# Drive-in of a finite uniformly doped surface layer

## Statement

**Notation.** Depth $x$ is measured from the surface into the solid, which fills $x\ge 0$. $C(x,t)$ is the dopant concentration per volume, $J(x,t)$ the dopant flux per area, positive towards larger $x$, and $t$ the drive-in time. Subscripts $x$ and $t$ on $C$, $G$ and $v$ denote partial derivatives. The error functions are

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-u^2}\,du,\qquad \operatorname{erfc}z=1-\operatorname{erf}z .$$

The diffusion length is defined with the factor 2, and $\lambda$ is the layer thickness $w$ in units of it:

$$\ell=2\sqrt{Dt},\qquad \lambda=\frac{w}{\ell}.$$

**Premises.**

1. Transport is one-dimensional and obeys Fick's law $J=-D\,C_x$. The diffusivity $D>0$ is the same constant in the layer and in the solid below it, independent of concentration.
2. Dopant atoms are neither created nor lost in the interior, so $C_t=-J_x$.
3. The surface is sealed and does not move: $J(0,t)=0$ for $t>0$.
4. At $t=0$ the concentration is $f(x)=C_0$ for $0\le x<w$ and $f(x)=0$ for $x>w$. The solid is unbounded towards large $x$.
5. For $t>0$, $C$ and its derivatives $C_x$, $C_{xx}$, $C_t$ are continuous on $x\ge0$. On every time interval $t_1\le t\le t_2$ with $t_1>0$ they are bounded in magnitude by some $K/(1+x^2)$. The initial state is attained in the sense $\int_0^\infty (C-f)^2dx\to0$ as $t\to0^+$.

**Result.** Under these premises there is one solution, and it is

$$C(x,t)=\frac{C_0}{2}\left[\operatorname{erf}\frac{w-x}{2\sqrt{Dt}}+\operatorname{erf}\frac{w+x}{2\sqrt{Dt}}\right].\tag{1}$$

The dose per area keeps its initial value:

$$Q=\int_0^\infty C(x,t)\,dx=C_0w.\tag{2}$$

**Consequences.**

- The concentrations at the surface and at the original layer boundary are
$$C(0,t)=C_0\operatorname{erf}\lambda,\qquad C(w,t)=\frac{C_0}{2}\operatorname{erf}(2\lambda).\tag{3}$$
- The profile falls strictly with depth. A uniform background concentration $C_B$ with $0<C_B<C_0\operatorname{erf}\lambda$ is therefore met at one depth $x_j$.
- The mean square depth of the dopant atoms is
$$\langle x^2\rangle=\frac{w^2}{3}+2Dt.\tag{4}$$
- The fraction of the dose that lies beyond the original boundary is
$$F=\frac1Q\int_w^\infty C\,dx=\frac{1-e^{-4\lambda^2}}{2\sqrt\pi\,\lambda}+\operatorname{erfc}(2\lambda).\tag{5}$$
- As $t\to\infty$ at fixed $x/\ell$, the ratio of $C$ to the Gaussian
$$C_G(x,t)=\frac{Q}{\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)}\tag{6}$$
tends to 1.
- If $D$ is a continuous positive function of time, (1) holds with $Dt$ replaced by $\int_0^tD(t')\,dt'$.

## Proof of the profile

**Step 1: the equation to be solved.** Inserting Fick's law into the conservation law, with $D$ constant, gives

$$C_t=D\,C_{xx},\qquad x>0,\ t>0.\tag{7}$$

Since $D>0$, the sealed surface requires $C_x(0,t)=0$.

**Step 2: reflection.** Extend the initial concentration to negative $x$ as an even function: it equals $C_0$ for $|x|<w$ and zero for $|x|>w$. Suppose a smooth solution of the diffusion equation on the whole line starts from these data and is even in $x$. Its derivative $C_x$ is then odd in $x$ and vanishes at $x=0$. Its restriction to $x\ge0$ therefore satisfies the sealed-surface condition. It remains to construct such a solution.

**Step 3: the kernel.** Consider

$$G(x,t)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-x^2/(4Dt)} .$$

Differentiation gives

$$G_x=-\frac{x}{2Dt}\,G,\qquad G_{xx}=\left(\frac{x^2}{4D^2t^2}-\frac1{2Dt}\right)G,\qquad G_t=\left(\frac{x^2}{4Dt^2}-\frac1{2t}\right)G .$$

Hence $G_t=D\,G_{xx}$ for $t>0$. The substitution $u=x/\ell$ and the Gaussian integral $\int_{-\infty}^\infty e^{-u^2}du=\sqrt\pi$ give $\int_{-\infty}^{\infty}G\,dx=1$.

**Step 4: superposition.** The diffusion equation is linear, and each shifted kernel $G(x-y,t)$ solves it. Take

$$C(x,t)=C_0\int_{-w}^{w}G(x-y,t)\,dy.\tag{8}$$

The interval of integration is finite, and for $t>0$ the integrand has continuous derivatives of every order in $x$ and $t$. Differentiation may therefore be carried out under the integral, and (8) solves the diffusion equation. Replacing $x$ by $-x$ and $y$ by $-y$ leaves (8) unchanged because $G$ is even. The solution is thus even in $x$, as Step 2 requires.

**Step 5: the integral.** With $u=(y-x)/\ell$, so that $dy=\ell\,du$ and $\sqrt{4\pi Dt}=\sqrt\pi\,\ell$,

$$C(x,t)=\frac{C_0}{\sqrt\pi}\int_{-(w+x)/\ell}^{(w-x)/\ell}e^{-u^2}du
=\frac{C_0}{2}\left[\operatorname{erf}\frac{w-x}{\ell}-\operatorname{erf}\left(-\frac{w+x}{\ell}\right)\right].$$

The error function is odd, so the second term equals $+\operatorname{erf}[(w+x)/\ell]$. This is (1).

**Step 6: the initial state.** As $t\to0^+$, $\ell\to0^+$. For $0\le x<w$ both arguments in (1) tend to $+\infty$, and $C\to C_0$. For $x>w$ the first argument tends to $-\infty$ and the second to $+\infty$, and $C\to0$.

Convergence in the sense of premise 5 follows from two bounds. By (8) and the normalisation of $G$, $0\le C\le C_0$, so $(C-f)^2\le C_0^2$ on $0\le x<w$. For $x>w$, rewrite (1) as

$$C=\frac{C_0}{2}\left[\operatorname{erfc}\frac{x-w}{\ell}-\operatorname{erfc}\frac{x+w}{\ell}\right]\le\frac{C_0}{2}\operatorname{erfc}\frac{x-w}{\ell}.\tag{9}$$

The right-hand side grows with $\ell$. For all $t\le t_1$ it is therefore bounded by its value at $t_1$, which is square integrable over $x>w$. The dominated convergence theorem then gives $\int_0^\infty(C-f)^2dx\to0$.

**Step 7: decay at large depth.** For $x\ge2w$ and $|y|\le w$ one has $x-y\ge x/2$. On $t_1\le t\le t_2$ the integrand of (8) and its derivatives are then bounded by a polynomial in $x$ times $e^{-x^2/(16Dt_2)}$. Such a product is bounded by a multiple of $1/(1+x^2)$. On the remaining interval $0\le x\le 2w$ the functions are continuous and hence bounded. All parts of premise 5 are satisfied.

**Step 8: uniqueness.** Let $C_1$ and $C_2$ both satisfy the premises, and let $v=C_1-C_2$. Then $v_t=Dv_{xx}$ and $v_x(0,t)=0$. Define $E(t)=\int_0^\infty v^2dx$. The bounds of premise 5 permit differentiation under the integral, and integration by parts gives

$$\frac{dE}{dt}=2D\int_0^\infty v\,v_{xx}\,dx=2D\,\big[v\,v_x\big]_0^\infty-2D\int_0^\infty v_x^2\,dx=-2D\int_0^\infty v_x^2\,dx\le0 .$$

The boundary term vanishes at $x=0$ because $v_x=0$ there, and at infinity because $v$ and $v_x$ decay. From $(a-b)^2\le2a^2+2b^2$ with $a=C_1-f$ and $b=C_2-f$,

$$E(t)\le2\int_0^\infty(C_1-f)^2dx+2\int_0^\infty(C_2-f)^2dx\to0\qquad(t\to0^+).$$

A non-negative function that does not increase and starts from the limit zero is zero. Hence $E=0$ for all $t>0$, and by continuity $v=0$. The solution (1) is the one solution within the premises.

## Proof of the conserved dose

Integrate (8) over the whole line. The integrand is non-negative, so Tonelli's theorem allows the order of integration to be exchanged:

$$\int_{-\infty}^{\infty}C\,dx=C_0\int_{-w}^{w}dy\int_{-\infty}^{\infty}G(x-y,t)\,dx=2C_0w .$$

Because $C$ is even in $x$, the half $x\ge0$ contributes $C_0w$. This proves (2).

## Proof of the consequences

**Surface and boundary values.** At $x=0$ the two terms of (1) are equal, which gives the first formula in (3). At $x=w$ the first term vanishes and the second has the argument $2w/\ell=2\lambda$, which gives the second formula. Since $\operatorname{erf}(2\lambda)<1$, the concentration at the original boundary lies below $C_0/2$ at every $t>0$.

**Monotonic profile.** Differentiating (1) gives

$$C_x=-\frac{C_0}{\sqrt\pi\,\ell}\left[e^{-(x-w)^2/\ell^2}-e^{-(x+w)^2/\ell^2}\right]
=-\frac{2C_0}{\sqrt\pi\,\ell}\,e^{-(x^2+w^2)/\ell^2}\sinh\frac{2xw}{\ell^2}.\tag{10}$$

This vanishes at $x=0$ and is negative for $x>0$. The concentration thus falls continuously and strictly from $C_0\operatorname{erf}\lambda$ to zero, and it takes each value between these limits at one depth. The depth $x_j$ solves

$$\frac12\left[\operatorname{erf}\frac{w-x_j}{\ell}+\operatorname{erf}\frac{w+x_j}{\ell}\right]=\frac{C_B}{C_0}.\tag{11}$$

**Mean square depth.** From $G_x=-xG/(2Dt)$ it follows that $x^2G=-2Dt\,x\,G_x$. Integration by parts, with vanishing boundary terms, gives $\int_{-\infty}^{\infty}x^2G\,dx=2Dt$. Writing $x=y+u$, and noting that the term linear in $u$ integrates to zero,

$$\int_{-\infty}^{\infty}x^2G(x-y,t)\,dx=y^2+2Dt .$$

By evenness, the average over $x\ge0$ equals the average over the whole line. Therefore

$$\langle x^2\rangle=\frac{1}{2w}\int_{-w}^{w}(y^2+2Dt)\,dy=\frac{w^2}{3}+2Dt .$$

**Dose beyond the original boundary.** Integration by parts gives

$$\int_z^\infty\operatorname{erfc}u\,du=\big[u\operatorname{erfc}u\big]_z^\infty+\frac{2}{\sqrt\pi}\int_z^\infty u\,e^{-u^2}du=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z .$$

Integrate the equality in (9) from $x=w$ to infinity. The first term has the lower limit $z=0$, the second $z=2\lambda$:

$$\int_w^\infty C\,dx=\frac{C_0\ell}{2}\left[\frac{1-e^{-4\lambda^2}}{\sqrt\pi}+2\lambda\operatorname{erfc}(2\lambda)\right].$$

Division by $Q=C_0w$, with $\ell/w=1/\lambda$, gives (5).

**Gaussian limit.** In (8), expand $(x-y)^2=x^2-2xy+y^2$ and combine the contributions of $y$ and $-y$:

$$C=\frac{2C_0}{\sqrt\pi\,\ell}\,e^{-x^2/\ell^2}\int_0^we^{-y^2/\ell^2}\cosh\frac{2xy}{\ell^2}\,dy .$$

Since $Q/\sqrt{\pi Dt}=2C_0w/(\sqrt\pi\,\ell)$, division by (6) gives

$$\frac{C}{C_G}=\frac1w\int_0^we^{-y^2/\ell^2}\cosh\frac{2xy}{\ell^2}\,dy.\tag{12}$$

At fixed $x/\ell$ both $y^2/\ell^2$ and $2xy/\ell^2$ tend to zero uniformly on $0\le y\le w$ as $\ell\to\infty$. The integrand tends uniformly to 1, and so does the ratio.

At the surface the difference can be bounded at finite time. For $x=0$ the hyperbolic cosine is 1, and $1-y^2/\ell^2\le e^{-y^2/\ell^2}\le1$. Inserting these bounds into (12) gives

$$1-\frac{w^2}{12Dt}\le\frac{C(0,t)}{C_G(0,t)}\le1.\tag{13}$$

**Time-dependent diffusivity.** Let $\theta(t)=\int_0^tD(t')\,dt'$. As $D$ is positive and continuous, $\theta$ increases strictly with $t$ and $d\theta=D\,dt$. The equation $C_t=D(t)C_{xx}$ becomes $C_\theta=C_{xx}$, with the same initial and surface conditions. This is the solved problem with unit diffusivity and "time" $\theta$, so $Dt$ in (1) is replaced by $\theta$.

## Numerical illustration

Consider a model of an antimony-doped silicon layer of thickness $w=$ 1000 nm and initial concentration $C_0=$ 10¹⁹ cm$^{-3}$. It is driven in at 1200 °C for 36000 s under a sealed surface. The diffusivity at this temperature is an assumed parameter, $D=$ 7 × 10⁻¹⁴ cm$^2$/s. The solid contains a uniform acceptor concentration $C_B=$ 10¹⁶ cm$^{-3}$, which is taken to stay unchanged during the drive-in. The results below are those of this model.

The diffusion length is $\ell=2\sqrt{Dt}=$ 1004 nm, so $\lambda=w/\ell=$ 0.996. The dose is $Q=C_0w=$ 1.00 × 10¹⁵ cm$^{-2}$. Equation (1) gives the following profile.

| $x/w$ | $C/C_0$ | $C$ in cm$^{-3}$ |
|---|---|---|
| 0 | 0.841 | 8.41 × 10¹⁸ |
| 1/2 | 0.742 | 7.42 × 10¹⁸ |
| 1 | 0.498 | 4.98 × 10¹⁸ |
| 3/2 | 0.240 | 2.40 × 10¹⁸ |
| 2 | 0.0795 | 7.95 × 10¹⁷ |
| 3 | 0.00242 | 2.42 × 10¹⁶ |

By (5), the fraction of the dose beyond the original boundary is $F=$ 0.283. By (4), the root mean square depth is 915 nm.

The Gaussian (6) would give a surface concentration of 1.12 × 10¹⁹ cm$^{-3}$. This exceeds the initial concentration $C_0$, whereas (1) obeys $C\le C_0$. For this drive-in the finite thickness of the layer must therefore be retained in the surface value.

The background $C_B$ lies below the surface concentration, so (11) has one solution. Solving it numerically places the metallurgical junction, defined by $C(x_j,t)=C_B$, at $x_j=$ 3194 nm.

The Gaussian (6) lies above the profile (1) near the surface but falls well below it at depth, where it would already meet $C_B$ at 2661 nm. Both concentrations are plotted against depth on a logarithmic scale, with $w=$ 1000 nm, $C_0=$ 10¹⁹ cm$^{-3}$, $D=$ 7 × 10⁻¹⁴ cm$^2$/s and $t=$ 36000 s held fixed.

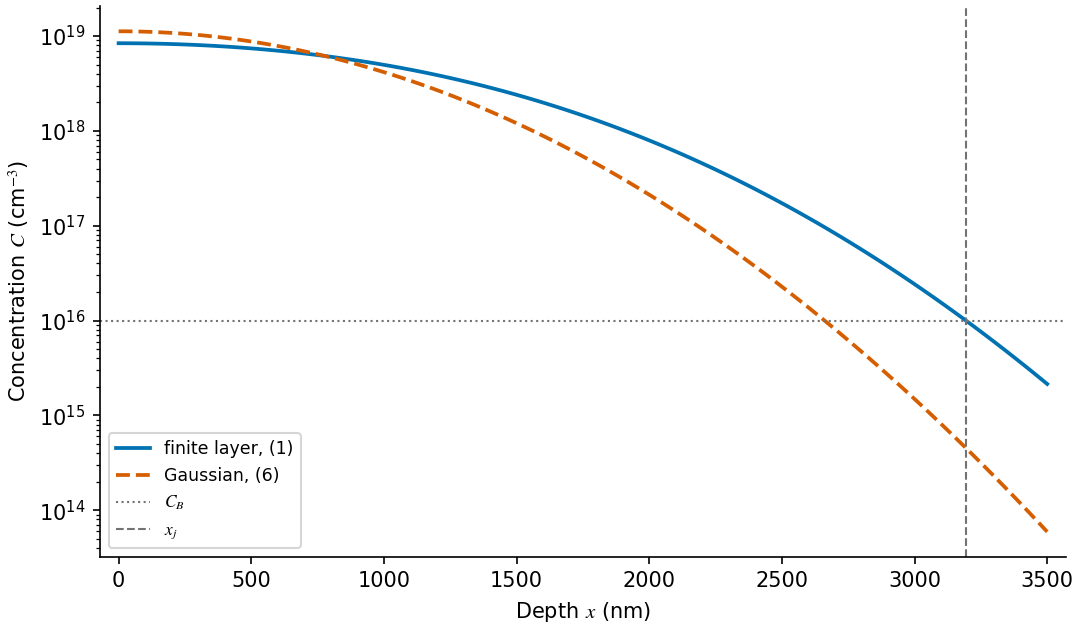

